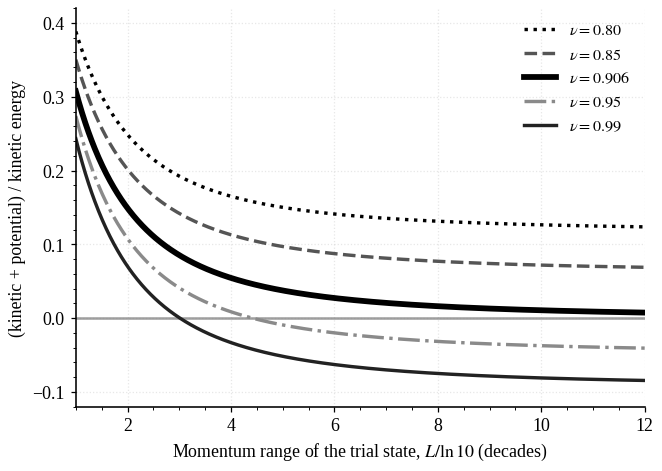

Take an electron bound to a point nucleus of charge $Z$, with coupling $\nu=Z\alpha$, and keep only the positive-energy states of the free Dirac operator. Is the energy of this projected model bounded below? A variational search has two settings: where the trial state sits in momentum, and how many decades it spans. The claim to be proved is that the span $L$ fixes an apparent critical coupling $\nu_L$, which lies above the true one and approaches it only as $1/L^2$.

**Setup.** At momenta far above $mc$ the mass drops out. With $t=\ln p$ and a real amplitude $b(t)$ normalized so that the kinetic energy is $\int b^2dt=1$, the plotted ratio is

$$y=1-\frac{\nu}{2\pi}\iint b(t)\,b(t')\,K(t-t')\,dt\,dt',$$

$$K(t)=(1+\cosh t)\ln\coth\frac{|t|}{2}-1>0 .$$

Only differences of $t$ enter. Sliding the state to momenta $\Lambda$ times larger therefore leaves $y$ unchanged, while the energy per unit norm grows by the factor $\Lambda$. If $y<0$ for any one shape, sliding it upward drives the energy to $-\infty$. Position sets the size of the energy; only the shape can set its sign.

**The span.** Choose $b=\sqrt{2/L}\,\cos(\pi t/L)$ for $|t|\le L/2$, and zero outside. The double integral becomes $\int K\rho\,dt$, where $\rho$ is the overlap of $b$ with its shifted copy. For $0\le t\le L$,

$$\rho=\left(1-\frac tL\right)\cos\frac{\pi t}{L}+\frac1\pi\sin\frac{\pi t}{L}
=1-\frac{\pi^2t^2}{2L^2}+O\!\left(\frac{t^3}{L^3}\right).$$

Expanding $K$ in exponentials gives the two moments needed:

$$\int K\,dt=\frac{\pi^2}{2}+2,\qquad \int t^2K\,dt=\frac{\pi^4}{12}+4-\frac{\pi^2}{3}\approx8.83 .$$

Hence

$$y=1-\frac{\nu}{\nu_c}+\frac{6.93\,\nu}{L^2}+O(L^{-3}),\qquad \nu_c=\frac{2\pi}{\pi^2/2+2}=0.906 .$$

Since $\rho\le1$, a finite span always underestimates the attraction. It can miss an instability but cannot invent one.

At fixed $L$, $y$ is exactly linear in $\nu$ and equals 1 at $\nu=0$. If $h(L)$ is the height of the curve for $\nu=\nu_c$, the coupling at which $y$ vanishes is therefore

$$\nu_L=\frac{\nu_c}{1-h(L)} .\qquad\blacksquare$$

**Test 1: linearity.** Find where the dash-dotted curve meets the zero line, and go straight up to the thick curve. There $\nu_L=0.95$, so the thick curve must stand at $1-0.906/0.95=0.046$. Repeat this from the zero of the thin solid curve: the required height is now $1-0.906/0.99=0.085$. Both agree with the drawing, and neither check uses the large-$L$ expansion.

**Test 2: the rate.** For the thick curve the constant term cancels, leaving the $1/L^2$ tail and its corrections. Doubling the span should then divide the height by about four. Between 6 and 12 decades it falls from roughly 0.027 to 0.008, a factor of about 3.5. The shortfall has the sign of the next term in $\rho$, $+\pi^2t^3/(3L^3)$, which lowers $y$ more at the shorter span.

**What the setting does.** At two decades the thick curve stands near 0.15, so $\nu_L\approx0.906/0.85\approx1.07$. A search with this shape and span would find no collapse anywhere below $\nu=1$, however far it was slid upward. The full Dirac 1s state does exist throughout $0<\nu<1$, so such a result could pass for a sound one, although the projected model has already lost its ground state above $\nu_c$.

Close to the threshold the cost rises steeply. Setting $y=0$ gives

$$L\approx\sqrt{\frac{6.93\,\nu}{\nu/\nu_c-1}} .$$

For a coupling 0.1% above $\nu_c$ this is $L\approx79$, or about 34 decades of momentum. On a logarithmic grid with fixed spacing, that range costs only proportionally more points than a short one; a grid uniform in $p$ would be hopeless.